# Iron(II) beside iron(III): when the nuclear field follows the spin

In high-spin Fe³⁺, five 3d electrons fill the five d orbitals once each. The ion has no orbital moment, and the magnetic field at its nucleus comes from s electrons polarized by the 3d spin. Halve the mean spin and the field halves.

Now add a sixth electron, making Fe²⁺, and let it occupy the orbitals xz and yz. While these are degenerate, the electron can circulate around z with one unit of orbital angular momentum. A distortion of the surroundings splits the pair and pushes the electron towards a single, non-circulating orbital. The curves follow this in a simple model of the two orbitals, with a Hartree–Fock free-ion estimate of the field scales. The spin projection $M_S$ is held at 2 or 1, and fields count as positive along the spin.

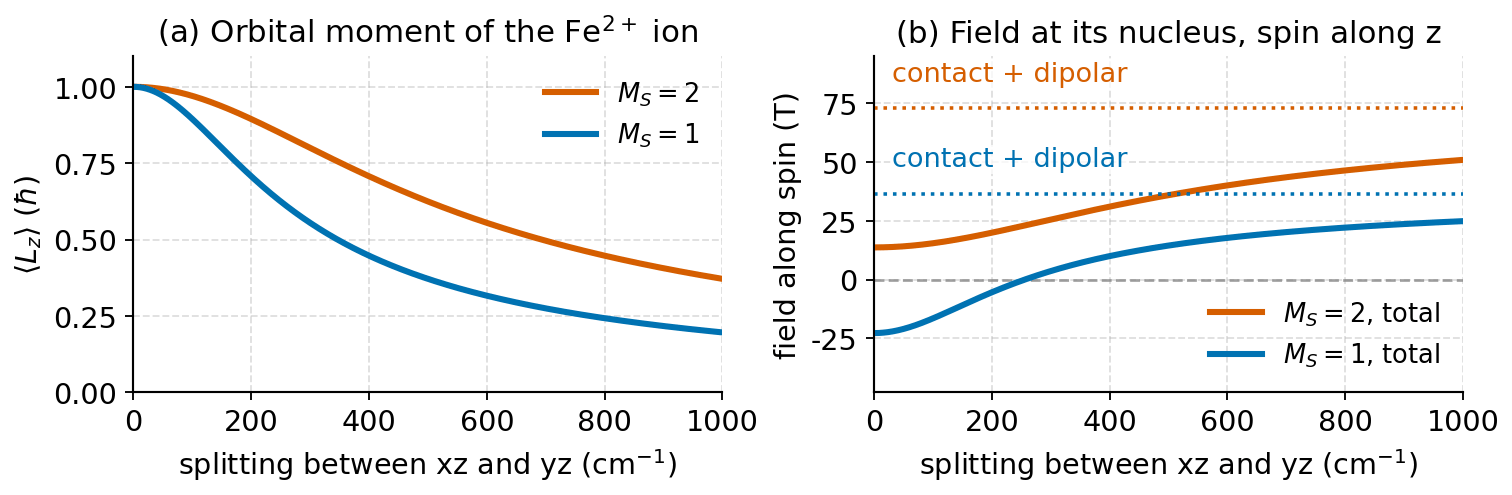

**Before the distortion.** The dotted lines in (b) carry over the Fe³⁺ rule: the contact and dipolar fields halve with the spin. At the left edge, measure the drop from each dotted line to the solid curve of its colour. The two drops are equal. This is the orbital field, and it ignores the halving because the electron circulates fully in both spin states. What remains after subtraction therefore differs between them even in sign.

**As the splitting grows.** Spin–orbit coupling sustains the circulation with a strength proportional to $M_S$, so the smaller spin loses the contest sooner. In (a), the height of the orange curve at 400 cm⁻¹ is already reached by the blue one at half that splitting.

Find where the solid blue curve in (b) crosses zero, then read the blue moment in (a) at the same splitting. Multiplied by 59 T, the orbital field per $\hbar$, it gives the height of the blue dotted line. The ion still has its spin, but the nucleus feels no net field along it. The position of this crossing is only as good as the balance of two large terms: a smaller contact field, which measured Fe³⁺ fields suggest, would move it to the right.

**At the right edge.** The solid curves now stand at about 51 and 25 T, close to the two-to-one ratio of the spins. Proportionality has returned, yet the orbital field has not gone: the orange curve still lies some 22 T below its dotted line, and the blue one roughly half as far below its own. With a large splitting, the moment is only what the spin induces through spin–orbit coupling, so it scales with the spin as well.

A nuclear field that tracks the spin is thus what Fe³⁺ gives without any orbital moment, and what strongly distorted Fe²⁺ nearly gives with a sizeable one. Proportionality alone can't tell them apart.